Energy and pressure of a charged periodic cell: margin comments on the zero of the potential

PREMISES AND RESULT

On the cell. A periodic cell of volume Ω holds N electrons and ions of valence charge Zᵢe at positions Rᵢ. With Z = ΣZᵢ its net charge is qe, where q = Z − N, so added electrons make q negative. A uniform background of charge −qe restores neutrality. The electrons obey Kohn–Sham theory at zero temperature with a local or semilocal exchange–correlation functional, and N may be fractional. E is the ground-state energy per cell, and the pressure is P = −∂E/∂Ω at fixed N and fixed fractional coordinates. Put κ = e²/(4πε₀).

On α. Split the local pseudopotential of ion i into a Coulomb term and a remainder:

vᵢ(r) = −Zᵢκ/r + wᵢ(r),  αᵢ = ∫wᵢ(r) d³r,  A = Σαᵢ.  (1)

The remainder is taken to be spherical, absolutely integrable, and independent of N and Ω. The integral covers all space, and the sum covers the ions of one cell.

On the two zeros. Let U(r) be the Coulomb energy of an electron in the field of the point ions, the electrons and the background, so that V = −U is e times the electrostatic potential. Let W(r) be the sum of the wᵢ over the crystal. Poisson's equation with periodic boundary conditions fixes U up to a constant. Convention C (Coulomb) makes the cell average of U zero. Convention L (local) makes the cell average of U + W zero. In each, the energy is required to generate the Kohn–Sham potential as its density derivative. The symbol Δ means the value in L minus the value in C.

On what is to be shown. The one-electron levels ε, the energy and the pressure change by

Δε = −ΔV,  ΔE = qΔV,  with ΔV = A/Ω,  (2)

ΔP = qA/Ω².  (3)

The formation energy of the charged state is

E_f = E(q) − E(0) + q(ε_b + E_F).  (4)

Here ε_b is a band edge of the neutral cell with the same ions and volume, and E_F is the level of the electron reservoir measured from that edge. The last claim is that ΔE_f = 0 when the energies and the edge share one convention.

FIRST DERIVATION: THE G = 0 TERM OF THE ENERGY

On the divergent terms. Replace κ/r by κ exp(−λr)/r in every Coulomb interaction. Its Fourier transform is 4πκ/(G² + λ²). At reciprocal lattice vector G = 0 each distribution enters through its total charge, which in units of e is −N, Z or −q. The three self terms and three cross terms add to

[4πκ/(Ωλ²)] (½N² + ½Z² + ½q² − NZ + Nq − Zq) = [2πκ/(Ωλ²)] (Z − N − q)² = 0.  (5)

This holds for every λ, so the limit λ → 0 can be taken in what remains. The background has no component at G ≠ 0 and drops out of the remaining Coulomb terms.

On the common part. Define n(G) = (1/Ω)∫n(r) exp(−iG·r) d³r over the cell for the electron density, and ṽᵢ(G) = ∫vᵢ(r) exp(−iG·r) d³r over all space, with the Coulomb term taken in the limit λ → 0. With Σ′ a sum over G ≠ 0, collect

E′ = T_s + E_xc + E_nl + E_Ew + Σ′ [2πκΩ|n(G)|²/G² + n(G)* Σᵢ ṽᵢ(G) exp(−iG·Rᵢ)].  (6)

The first three terms are the kinetic, exchange–correlation and nonlocal pseudopotential energies. E_Ew is the Ewald energy of the point ions without its G = 0 term, which (5) has already counted. The real-space Ewald kernel κ erfc(ηr)/r, with splitting parameter η, has volume integral πκ/η². Removing G = 0 therefore includes subtracting πκZ²/(2η²Ω) from the real-space sum.

On the finite remainder. Equations (5) and (6) omit the G = 0 component of the wᵢ. By (1),

αᵢ = lim (G → 0) [ṽᵢ(G) + 4πκZᵢ/G²].  (7)

The electrons, with n(0) = N/Ω, thus contribute NA/Ω. The cancellation (5) leaves open whether the background also feels the wᵢ. If it does not, the energy is

E_C = E′ + NA/Ω.  (8)

If it feels them as would a uniform electron density q/Ω, which carries the same charge, the energy is

E_L = E′ + (N + q)A/Ω = E′ + ZA/Ω.  (9)

On the labels. Vary the density at fixed ions, with the background following N. The sum over G ≠ 0 generates a potential of zero mean. The last term of (8) adds the constant A/Ω, which is the G = 0 component of W, so U has zero mean: this is convention C. The last term of (9) does not depend on the density, so U + W has zero mean: this is convention L. The two Hamiltonians differ by a constant, and Δε = −A/Ω.

On the energy. Subtracting (8) from (9) gives ΔE = (Z − N)A/Ω = qA/Ω, which completes (2) and vanishes for a neutral cell. At fixed N and Ω this difference depends on neither the orbitals nor the ionic positions. Both functionals therefore have the same minimizing density and give the same forces. Since the density does not respond, no dielectric constant divides the shift.

On the stress. A symmetric strain u changes the volume to Ω det(1 + u), so ∂Ω/∂u_ab = Ωδ_ab at u = 0, while q and A stay fixed. The stress σ_ab = (1/Ω)∂E/∂u_ab changes by

Δσ_ab = −(qA/Ω²) δ_ab.  (10)

The shear stresses are unchanged, and P = −⅓ tr σ gives (3).

On the formation energy. In (4), E(q) moves by qA/Ω, E(0) stays fixed, and qε_b moves by −qA/Ω. The sum is ΔE_f = 0.

SECOND DERIVATION: CHARGING THE CELL IN REAL SPACE

On the offset. Average W over one cell, with t running over the lattice translations:

⟨W⟩ = (1/Ω) Σᵢ Σₜ ∫(cell) wᵢ(r − Rᵢ − t) d³r = (1/Ω) Σᵢ ∫wᵢ(r) d³r = A/Ω.  (11)

Absolute integrability permits the exchange of sum and integral, and the translated cells tile all space. Thus ⟨U⟩ is zero in C and −A/Ω in L, and ΔV = A/Ω at every N.

On what α measures. Define the ion's smeared charge eρᵢ(r) by ∇²vᵢ = 4πκρᵢ. Then ∇²wᵢ equals 4πκρᵢ minus a point term at the origin. If r³wᵢ and r⁴dwᵢ/dr vanish at infinity, Green's identity gives ∫r²∇²wᵢ d³r = 6∫wᵢ d³r. The factor r² removes the point term, leaving

αᵢ = (2π/3) κ ∫r²ρᵢ(r) d³r.  (12)

The offset is thus set by the second moments of the smeared ionic charges.

On the levels. A constant added to the Kohn–Sham Hamiltonian preserves its orbitals and the order of its levels, and hence the occupations and the density. A self-consistent solution in C is therefore self-consistent in L, with every level lowered by ΔV. In particular the level μ being filled or emptied has Δμ = −ΔV.

On the starting point. At N = Z there is no background. Raising V by ΔV changes the energy of the electrons by −ZΔV and that of the ions by +ZΔV. Hence ΔE = 0 for the neutral cell at every volume, and so ΔP = 0 there too.

On the charging integral. Janak's theorem states that the derivative of the self-consistent energy with respect to an occupation is the corresponding level. Along a path of ground states it gives ∂E/∂N = μ, so

E(q) − E(0) = ∫(Z to N) μ(N′) dN′.  (13)

In an insulator μ jumps across the gap at N′ = Z, an endpoint, which does not affect the integral. Subtracting (13) in C from (13) in L yields

ΔE = −∫(Z to N) ΔV dN′ = −(N − Z)ΔV = qΔV.  (14)

Together with (11) and the shift of the levels, this is (2).

On the pressure. Equality of the mixed derivatives of E with respect to N and Ω gives the Maxwell relation

∂P/∂N = −∂μ/∂Ω.  (15)

Hence ∂(ΔP)/∂N = d(ΔV)/dΩ. Integrating from the neutral cell gives

ΔP = −q d(ΔV)/dΩ,  (16)

and ΔV = A/Ω turns this into (3).

On the formation energy. Inserting (13) and q = −(N − Z) into (4) gives

E_f = ∫(Z to N) [μ(N′) − ε_b − E_F] dN′.  (17)

The levels enter through the difference μ − ε_b, from which a common shift cancels, so ΔE_f = 0. Energies from L combined with an edge from C instead displace E_f by qΔV.

CONSEQUENCES AND AN EXAMPLE

On larger cells. Repeating the cell M times multiplies both A and Ω by M and preserves ΔV. At fixed q the energy shift is therefore independent of M, while the pressure shift falls as 1/M. At fixed doping q grows as M, and the pressure shift is independent of M.

On changing the ions or the volume. Let a charged defect cell d be compared with a neutral host cell h that supplies the band edge. Take the reservoir energies of exchanged atoms from neutral cells, so that they do not shift. Applying (2) to each term gives

ΔE_f = q(A_d/Ω_d − A_h/Ω_h).  (18)

For q ≠ 0, invariance thus requires equal A/Ω in the two cells. Uniform doping at fixed volume meets this condition. Removing ion i at fixed volume leaves the residue −qαᵢ/Ω_h.

On the doping pressure. Add x electrons per cell to an insulator, so that q = −x. As x → 0 from above, μ tends to the conduction-band minimum ε_c. By (15) the pressure changes, to first order in x, by −xD/Ω, where D = Ω ∂ε_c/∂Ω is the deformation potential. Equation (2) gives ΔD = A/Ω, so the doping pressure inherits the convention of D.

On a model of SrTiO₃. Take the compiled room-temperature lattice constant a = 3.905 Å (Zhang 2017) and bulk modulus B = 172.1 GPa (Guennou 2010) as the equilibrium values of the neutral cubic cell, with Ω = a³ = 59.5 Å³. Assume valence charges of 10 for Sr, 12 for Ti and 6 for O. Assume also that each ρᵢ is a Gaussian with standard deviation s = 0.3 Å along each axis. Then

vᵢ(r) = −Zᵢκ erf(r/(√2 s))/r,  ṽᵢ(G) = −4πκZᵢ exp(−G²s²/2)/G².

The limit (7) and the moment (12), with ∫r²ρᵢ d³r = 3Zᵢs², both give αᵢ = 2πκZᵢs². For one formula unit A = 326 eV Å³ and ΔV = 5.47 eV. These values and the shifts below belong to the model and scale as s².

On uniform electron doping. Add x = 0.05 electrons per formula unit, a density of 8.40 × 10²⁰ cm⁻³, on a positive background. Then ΔE = −0.273 eV per cell and ΔP = −0.736 GPa, while ΔE_f = 0. To first order in x, relaxing a cell of pressure P to zero pressure changes its volume by the fraction P/B. The relaxed lattice constants therefore differ by

Δa/a = ΔP/(3B) = −xA/(3BΩ²).  (19)

This is −0.143 %, or Δa = −0.00557 Å, with L giving the smaller cell.

On a vacancy in the same model. Remove one oxygen ion from a supercell of 27 formula units at fixed volume, and give the cell the charge q = 2. Its energy shifts by 10.9 eV. The band-edge term cancels this up to the residue (18), which is −0.0608 eV.

The shift of the cell energy survives as the supercell grows, approaching qΔV = 10.9 eV, while the residue in the formation energy falls as 1/M. The plot shows the magnitudes of both against M on logarithmic axes, for one oxygen vacancy with q = 2 and s = 0.3 Å at fixed volume per formula unit.

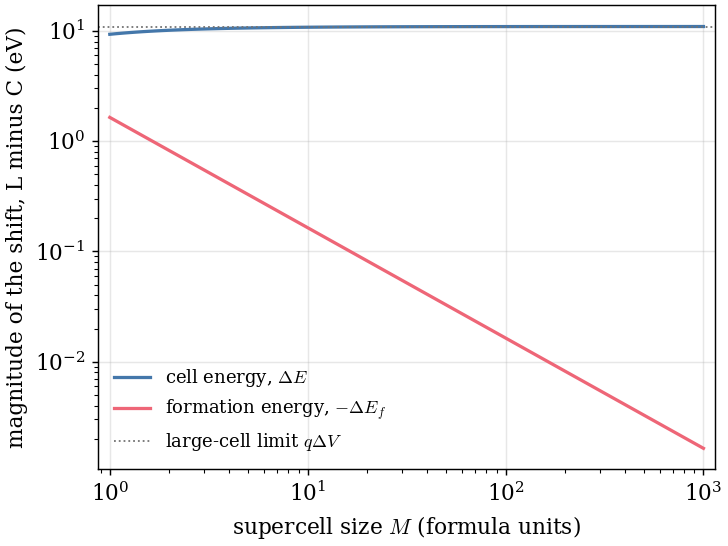

WHAT EACH ROUTE ASSUMES

On the shared premises. Both routes use periodic boundary conditions, a uniform background, and remainders wᵢ that are integrable and independent of N and Ω. Both keep the exchange–correlation functional and the nonlocal pseudopotential the same in the two conventions.

On the first route. It needs the explicit functional (6), one screening parameter λ for all Coulomb terms, and a stated coupling of the background to the wᵢ. It needs no path of ground states from the neutral cell. The difference between (9) and (8) holds for any trial density and in any basis common to both conventions.

On the second route. It needs no momentum-space expression for the energy. It assumes a common neutral energy and a continuous path of self-consistent ground states from Z to N, along which Janak's theorem holds and the mixed derivatives are continuous. Equations (14) and (16) then apply to any offset ΔV(Ω) that is independent of N. An offset that is also independent of volume moves the energy and leaves the pressure unchanged.

On why they agree. The first route assigns qΔV to the background, and the second assigns it to the electrons and ions. A shift applied to all three changes the energy by (Z − N − q)ΔV = 0. Shifting the potential of the electrons and ions by ΔV is therefore equivalent to shifting that of the background by −ΔV. The formation energy (4) is the same in C and L, whereas for qA ≠ 0 the energy and pressure of the charged cell differ between the two conventions.